# The one-third inductance rule for an edge-fed embedded capacitor

## Premises and conventions

Two parallel plates cover the rectangle $0\le x\le l$, $0\le y\le w$, with their inner faces at $z=0$ and $z=d$. The gap holds a uniform, nonmagnetic, lossless dielectric whose permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ does not depend on frequency. Units are SI. Fields vary as $e^{j\omega t}$ with $j^2=-1$ and $\omega=2\pi f$, phasors are peak amplitudes, and the reactance is $X=\operatorname{Im}Z$.

1. The plates are perfect conductors. Problems 6 and 8 replace this premise by a finite conductivity.
2. There is no fringing field and no radiation. The tangential magnetic field vanishes on the three side faces of the gap that are not fed, so the edge $x=l$ is open.
3. The source acts uniformly along the whole edge $x=0$. Current enters the upper plate and returns from the lower one. The impedance $Z$ refers to this edge and includes no leads.

The voltage of the upper plate relative to the lower one is $V(x)=-E_z d$. The upper plate carries the total current $I(x)$ in the $+x$ direction, and the lower plate carries $-I(x)$. The feed current is $I_0=I(0)$, and $Z=V(0)/I_0$.

## Problem 1. From the fields to the line equations

Show that a field with components $E_z(x)$ and $H_y(x)$ meets the boundary conditions. Derive the equations for $V$ and $I$, and identify the total capacitance $C$ and the total inductance $L$.

**Solution.** The electric field is normal to both plates, as a perfect conductor requires. The magnetic field is normal to the side faces $y=0$ and $y=w$, so its tangential part vanishes there. Both fields are independent of $y$, which matches the uniform feed. The condition at the open edge is $H_y(l)=0$.

The surface current on a plate is $\hat{\mathbf n}\times\mathbf H$, where $\hat{\mathbf n}$ points from the metal into the gap. On the upper plate $\hat{\mathbf n}=-\hat{\mathbf z}$, so the surface current is $H_y\hat{\mathbf x}$ and $I=wH_y$. Faraday's law and the Ampère–Maxwell law reduce to

$$\frac{dE_z}{dx}=j\omega\mu_0H_y,\qquad \frac{dH_y}{dx}=j\omega\varepsilon E_z .$$

Substituting $E_z=-V/d$ and $H_y=I/w$ gives

$$\frac{dV}{dx}=-j\omega L'I,\qquad \frac{dI}{dx}=-j\omega C'V, \tag{1}$$

with $L'=\mu_0d/w$ and $C'=\varepsilon w/d$ per unit length. The totals over the length are

$$L=L'l=\frac{\mu_0 d\,l}{w},\qquad C=C'l=\frac{\varepsilon w\,l}{d}. \tag{2}$$

The time-averaged magnetic energy per unit length is $\tfrac14\mu_0|H_y|^2wd=\tfrac14L'|I|^2$. The electric energy per unit length is $\tfrac14\varepsilon|E_z|^2wd=\tfrac14C'|V|^2$. Thus $L$ is the inductance of a current that runs undiminished along the whole of one plate and back along the other.

## Problem 2. The impedance at the fed edge

Solve (1) with the far edge open, and find $Z$ at arbitrary frequency.

**Solution.** Eliminating $I$ from (1) gives $d^2V/dx^2=-\beta^2V$. We define the phase constant, the characteristic impedance and the electrical length by

$$\beta=\omega\sqrt{L'C'}=\frac{\omega\sqrt{\varepsilon_r}}{c},\qquad Z_0=\sqrt{\frac LC}=\frac dw\sqrt{\frac{\mu_0}{\varepsilon}},\qquad \theta=\beta l=\omega\sqrt{LC}, \tag{3}$$

where $c=1/\sqrt{\mu_0\varepsilon_0}$. The open edge requires $I(l)=0$, and by (1) this means $dV/dx=0$ at $x=l$. The solution with this property is

$$V(x)=V(l)\cos\beta(l-x),\qquad I(x)=\frac{jV(l)}{Z_0}\sin\beta(l-x). \tag{4}$$

The current follows from the first equation of (1), because $\beta/(\omega L')=1/Z_0$. The ratio of voltage to current at $x=0$ is

$$\boxed{Z=-jZ_0\cot\theta=\frac{\theta\cot\theta}{j\omega C}} \tag{5}$$

The second form uses $Z_0/\theta=1/(\omega C)$. The impedance is imaginary, so the structure absorbs no mean power. It equals the impedance of an ideal capacitor multiplied by the factor $\theta\cot\theta$, which tends to 1 as $\omega\to0$.

## Problem 3. The factor one third

(a) Expand $Z$ at low frequency through the order $\omega^3$.

(b) Obtain the inductive term again from the stored energy.

(c) Show that the voltage drop along the plates corresponds to $L/2$, and reconcile this with (a).

**Solution.** (a) The function $\theta\cot\theta$ is even, so we write it as $1+a_1\theta^2+a_2\theta^4+\dots$ Multiplying it by $\sin\theta/\theta$ must give $\cos\theta$:

$$\left(1+a_1\theta^2+a_2\theta^4+\dots\right)\left(1-\frac{\theta^2}{6}+\frac{\theta^4}{120}-\dots\right)=1-\frac{\theta^2}{2}+\frac{\theta^4}{24}-\dots$$

The terms in $\theta^2$ give $a_1=\tfrac16-\tfrac12=-\tfrac13$. The terms in $\theta^4$ give $a_2=\tfrac1{24}-\tfrac1{120}+\tfrac16a_1=-\tfrac1{45}$. Hence

$$\theta\cot\theta=1-\frac{\theta^2}{3}-\frac{\theta^4}{45}+O(\theta^6). \tag{6}$$

The series converges for $|\theta|<\pi$, since the poles nearest the origin lie at $\pm\pi$. We insert it in (5) and use $\theta^2=\omega^2LC$ and $-1/j=j$:

$$\boxed{Z=\frac{1}{j\omega C}+j\omega\frac L3+j\frac{\omega^3L^2C}{45}+O(\omega^5)} \tag{7}$$

The first two terms are the one-third rule. For $\theta\ll1$ the structure acts as the capacitance $C$ in series with the inductance $L/3=\mu_0dl/(3w)$.

(b) By (4), the current profile is

$$\frac{I(x)}{I_0}=\frac{\sin\beta(l-x)}{\sin\theta}=1-\frac xl+O(\theta^2).$$

The current that passes the position $x$ charges the part of the capacitor beyond $x$, and at nearly uniform voltage it is proportional to the remaining length. To leading order the magnetic energy is

$$W_m=\frac14L'|I_0|^2\int_0^l\left(1-\frac xl\right)^2dx=\frac14\,\frac L3\,|I_0|^2 .$$

A relative correction of order $\theta^2$ to the electric energy would contribute to the reactance at the same order as $W_m$, so we must show that there is none. Integrating the second equation of (1) over the length gives the mean voltage $\bar V=I_0/(j\omega C)$ at every frequency. Write $V=\bar V+v(x)$, where $v$ has zero mean. By (4), $v/\bar V$ is of order $\theta^2$. The cross term integrates to zero, and so

$$W_e=\frac14C|\bar V|^2+\frac14C'\int_0^l|v|^2dx=\frac{|I_0|^2}{4\omega^2C}\left[1+O(\theta^4)\right].$$

For a lossless one-port, the complex Poynting theorem states that $X=4\omega(W_m-W_e)/|I_0|^2$. This gives $X=\omega L/3-1/(\omega C)+O(\omega^3)$, in agreement with (7). The factor one third is the mean square of a current profile that falls linearly from 1 to 0.

(c) Integrating the first equation of (1) with the linear profile gives, to leading order,

$$V(0)-V(l)=j\omega L'\int_0^lI\,dx=j\omega\frac L2I_0 .$$

The far edge, however, is not at the mean voltage. From (4) and $\theta/\sin\theta=1+\theta^2/6+\dots$,

$$V(l)=\frac{I_0}{j\omega C}\,\frac{\theta}{\sin\theta}=\left(\frac1{j\omega C}-j\omega\frac L6\right)I_0+O(\omega^3).$$

The sum of the two expressions is $V(0)$. Its inductive part has the coefficient $L/2-L/6=L/3$.

## Problem 4. A bound on the error of the rule

Define an effective inductance by $Z=1/(j\omega C)+j\omega L_{\rm eff}(\omega)$, and its relative excess by $\Delta=3L_{\rm eff}/L-1$. Bound $\Delta$ from both sides for $0<\theta<\pi$. Find a condition on $\theta$ that guarantees $\Delta<\eta$ for a chosen tolerance $\eta>0$.

**Solution.** The partial-fraction expansion of the cotangent, valid away from its poles, is

$$\cot\theta=\frac1\theta-\sum_{n=1}^\infty\frac{2\theta}{n^2\pi^2-\theta^2}.$$

Together with (5) it gives

$$\frac{L_{\rm eff}}{L}=\frac{1-\theta\cot\theta}{\theta^2}=\sum_{n=1}^\infty\frac{2}{n^2\pi^2-\theta^2}. \tag{8}$$

At $\theta=0$ the sum $\sum n^{-2}=\pi^2/6$ yields $L_{\rm eff}=L/3$ once more. Subtracting this static value term by term and multiplying by 3 leaves

$$\Delta=\sum_{n=1}^\infty\frac{6\theta^2}{n^4\pi^4}\;\frac{1}{1-\theta^2/(n^2\pi^2)} .$$

For $0<\theta<\pi$ the last factor exceeds 1 in every term, and it is largest for $n=1$. With $\sum n^{-4}=\pi^4/90$ we obtain

$$\boxed{\frac{\theta^2}{15}<\Delta<\frac{\theta^2}{15\,(1-\theta^2/\pi^2)}} \tag{9}$$

The rule therefore underestimates the effective inductance throughout this interval. The reactance that it omits is $\omega L\Delta/3$. Setting the upper bound equal to $\eta$ and solving for $\theta$ shows that $\Delta<\eta$ whenever

$$\theta\le\theta_\eta=\sqrt{\frac{15\eta}{1+15\eta/\pi^2}} . \tag{10}$$

For a tolerance of 1 % this gives $\theta_\eta=$ 0.384.

## Problem 5. The first series resonance

(a) Find the lowest frequency at which $Z$ vanishes.

(b) Compare it with the resonance of the circuit made of $C$ and $L/3$.

(c) Find the series circuit that has the same zero as (5) and the same slope of reactance there.

**Solution.** (a) By (5), $X=-Z_0\cot\theta$. Since $Z_0\sqrt{LC}=L$, its slope is

$$\frac{dX}{d\omega}=\frac{L}{\sin^2\theta}>0 . \tag{11}$$

On $0<\theta<\pi$ the reactance rises monotonically from $-\infty$ to $+\infty$. It has one zero in that interval, the series resonance at $\theta=\pi/2$. With the wavelength $\lambda=2\pi/\beta$ in the dielectric, the resonance condition reads

$$\boxed{l=\frac\lambda4,\qquad f_1=\frac{1}{4\sqrt{LC}}=\frac{c}{4l\sqrt{\varepsilon_r}}} \tag{12}$$

No expansion in $\theta$ enters this result. By (4), the voltage then has a node at the feed and its largest magnitude at the open edge. The width and the spacing drop out of $f_1$ because $LC=\mu_0\varepsilon l^2$. Further zeros lie at odd multiples of $f_1$, and the poles, or parallel resonances, lie at even multiples.

(b) The two-term reactance $\omega L/3-1/(\omega C)$ vanishes at $\theta=\sqrt3$, that is, at

$$f_*=\frac{1}{2\pi}\sqrt{\frac{3}{LC}}=\frac{2\sqrt3}{\pi}f_1 . \tag{13}$$

This estimate is too high by 10.3 %, whatever the dimensions. The sign agrees with (9), because the effective inductance has grown above $L/3$ by the time resonance is reached. At $\theta=\pi/2$, equation (8) gives $L_{\rm eff}=4L/\pi^2$. An inductance inferred from the resonance as $1/(\omega_1^2C)$, with $\omega_1=2\pi f_1$, therefore exceeds the low-frequency inductance by the factor $12/\pi^2=$ 1.22.

(c) A series circuit of elements $L_r$ and $C_r$ has the slope $L_r+1/(\omega^2C_r)$, which equals $2L_r$ at its resonance. By (11), the slope of the plate structure at $\theta=\pi/2$ is $L$. Matching the slope and the frequency gives

$$L_r=\frac L2,\qquad C_r=\frac1{\omega_1^2L_r}=\frac{8C}{\pi^2}.$$

The energy argument of Problem 3 gives the same inductance. At resonance the current profile is $\cos(\pi x/2l)$, and its mean square is one half.

## Problem 6. Plates of finite conductivity

Let each plate have thickness $b$, a frequency-independent conductivity $\sigma$ and permeability $\mu_0$. In the metal, drop the displacement current and drop derivatives along $x$ against those along $z$. Keep $E_z$ and $H_y$ uniform across the gap, and let the magnetic field vanish at the outer faces of the plates. Find $Z$, and expand it through the order $\omega$.

**Solution.** Let $s=z-d$ be the depth in the upper plate. The field equations there are $-\partial H_y/\partial s=\sigma E_x$ and $\partial E_x/\partial s=-j\omega\mu_0H_y$. They combine to $\partial^2H_y/\partial s^2=k^2H_y$ with $k^2=j\omega\mu_0\sigma$. The solution that equals $I/w$ at $s=0$ and vanishes at $s=b$ is

$$H_y=\frac Iw\,\frac{\sinh k(b-s)}{\sinh kb}.$$

At the inner face the tangential electric field is then $E_x=Z_sI/w$, with the surface impedance

$$Z_s=\frac{kb\coth kb}{\sigma b}.$$

The lower plate has the opposite $E_x$ at its inner face. Faraday's law, integrated across the gap, becomes $dV/dx=-(j\omega L'+2Z_s/w)I$, while the second equation of (1) is unchanged. The solution of Problem 2 thus carries over when $j\omega L$ is replaced by a total series impedance $Z_p$:

$$Z=\frac{\theta\cot\theta}{j\omega C},\qquad \theta^2=-j\omega CZ_p,\qquad Z_p=j\omega L+\frac{2l}{w}Z_s . \tag{14}$$

Here $\theta$ is complex. Its sign does not matter, because $\theta\cot\theta$ is even. As $\sigma\to\infty$ at fixed frequency, $Z_s\to0$ and (14) returns to (5).

At fixed $\sigma$, take instead a frequency so low that $\omega\mu_0\sigma b^2\ll1$ and $|\theta|^2\ll1$. Equation (6) with the argument $jkb$ gives $kb\coth kb=1+k^2b^2/3+\dots$, and therefore

$$Z_p=R+j\omega(L+L_i)+O(\omega^2),\qquad R=\frac{2l}{\sigma bw},\qquad L_i=\frac{2\mu_0bl}{3w}. \tag{15}$$

The resistance $R$ and the internal inductance $L_i$ count both plates. Applying (6) to (14) gives $Z=1/(j\omega C)+Z_p/3-j\omega CZ_p^2/45+O(\omega^2)$. The third term contributes at order $\omega$ through $R^2$, so

$$\boxed{Z=\frac1{j\omega C}+\frac R3+j\omega L_0+O(\omega^2),\qquad L_0=\frac{L+L_i}{3}-\frac{R^2C}{45}} \tag{16}$$

The resistance and the internal inductance receive the same factor one third as the inductance of the gap. Relative to the lossless value,

$$\frac{L_0}{L/3}=1+\frac{2b}{3d}-\frac{R^2}{15Z_0^2}, \tag{17}$$

where $Z_0=\sqrt{L/C}$ as before. Both corrections are small if $b\ll d$ and $R\ll Z_0$.

## Problem 7. A thin-film tantalum oxide capacitor in an interposer

A thin-film tantalum oxide capacitor of length $l=$ 2 mm is embedded in an interposer. Represent it by a model that obeys premises 1 to 3, with an assumed width $w=$ 1 mm, an assumed oxide thickness $d=$ 100 nm and an assumed relative permittivity $\varepsilon_r=$ 25. All the results below are those of this model.

(a) Find $C$, $L$, the low-frequency series inductance and $Z_0$.

(b) Find the first series resonance and its two-term estimate.

(c) Find a frequency up to which $L/3$ is sure to represent $L_{\rm eff}$ with $\Delta$ below 1 %, and compare the reactances at several frequencies.

(d) Find what changes when the same capacitor is fed along a long edge.

**Solution.** (a) Equation (2) gives $C=$ 4.43 nF and $L=$ 0.251 pH. The one-third rule gives the series inductance

**$L/3=$ 0.0838 pH.**

By (3), the characteristic impedance is $Z_0=$ 7.53 mΩ.

(b) The wave speed in the dielectric is $c/\sqrt{\varepsilon_r}=$ 6.00 × 10⁷ m/s. Resonance occurs when the wavelength equals $4l=$ 8.0 mm, so (12) gives

**$f_1=$ 7.49 GHz.**

The circuit of $C$ and $L/3$ would resonate at $f_*=$ 8.26 GHz by (13). The first parallel resonance lies at $2f_1=$ 15.0 GHz.

(c) Since $\theta=(\pi/2)f/f_1$, condition (10) holds up to $f=2\theta_\eta f_1/\pi=$ 1.83 GHz. The table lists the reactance of an ideal capacitor, that of the one-third rule, and the full value from (5). The excess $\Delta$ is computed from (8).

| $f$ (GHz) | $\theta$ | $-1/(\omega C)$ (mΩ) | $X$, rule (mΩ) | $X$, full (mΩ) | $\Delta$ (%) |
|---|---|---|---|---|---|
| 1 | 0.210 | −35.95 | −35.42 | −35.42 | 0.294 |
| 3 | 0.629 | −11.98 | −10.40 | −10.36 | 2.74 |
| 6 | 1.26 | −5.992 | −2.833 | −2.441 | 12.4 |

In each row the full reactance lies above the value of the rule, as (9) requires.

The gap between the full reactance and the rule is barely visible at low frequency, but it widens steadily, so the full curve crosses zero at $f_1=$ 7.49 GHz and the rule only at $f_*=$ 8.26 GHz. The figure shows both against frequency for perfectly conducting plates with $C=$ 4.43 nF and $L=$ 0.251 pH, together with the reactance of the ideal capacitor, which stays negative. Above $f_1$ the full reactance climbs toward the parallel resonance at $2f_1$, which the rule does not contain.

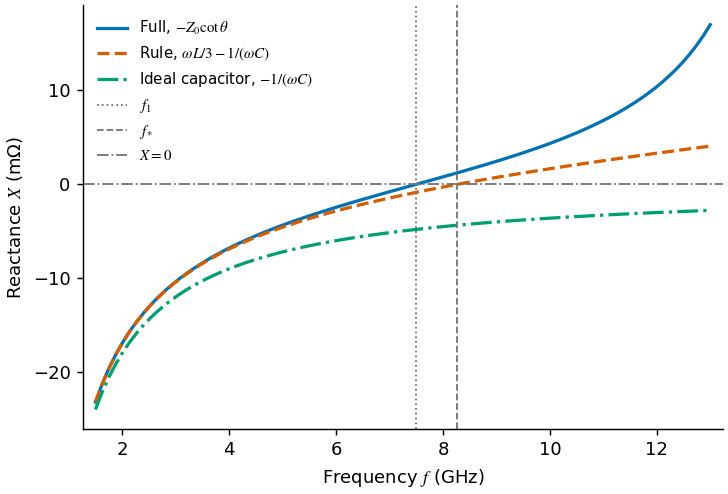

(d) Feeding a long edge interchanges $l$ and $w$. The capacitance is unchanged, the inductance is multiplied by $(w/l)^2$, and the resonance frequency is multiplied by $l/w$. The series inductance falls to 0.0209 pH, and the first series resonance rises to 15.0 GHz.

## Problem 8. The same capacitor with resistive electrodes

Return to the feed along the short edge. Give each plate of the model an assumed thickness $b=$ 2 µm and an assumed conductivity $\sigma=$ 5.0 × 10⁷ S/m. Find the low-frequency series elements, check them against (14) at 10 MHz, and evaluate $Z$ at the frequency $f_1$ of Problem 7.

**Solution.** Equation (15) gives $R=$ 40 mΩ and $L_i=$ 3.35 pH. By (16), the series resistance is $R/3=$ 13.3 mΩ. The coefficient $L_0$ has three parts:

| Contribution | Expression | Value (pH) |
|---|---|---|
| Magnetic field in the oxide | $L/3$ | 0.0838 |
| Magnetic field in the plates | $L_i/3$ | 1.12 |
| Distributed resistance | $-R^2C/45$ | −0.157 |

Their sum is $L_0=$ 1.04 pH, which is 12.5 times the lossless value, in accordance with (17). The field inside the plates makes the largest contribution.

At 10 MHz the expansion parameters are $\omega\mu_0\sigma b^2=$ 0.0158 and $|\theta|^2=$ 0.0111. Equation (14), evaluated without expansion, gives $\operatorname{Re}Z=$ 13.3 mΩ and $[X+1/(\omega C)]/\omega=$ 1.04 pH. These agree with $R/3$ and $L_0$.

At $f_1$, equation (14) gives $\operatorname{Re}Z=$ 24.5 mΩ and $X=$ −8.22 mΩ, so this frequency is not a resonance of the model with resistive plates. The quarter-wave resonance at 7.49 GHz and the series inductance of 0.0838 pH belong to the model with perfectly conducting plates. With the assumed resistive plates, the low-frequency circuit is 4.43 nF in series with 13.3 mΩ and 1.04 pH.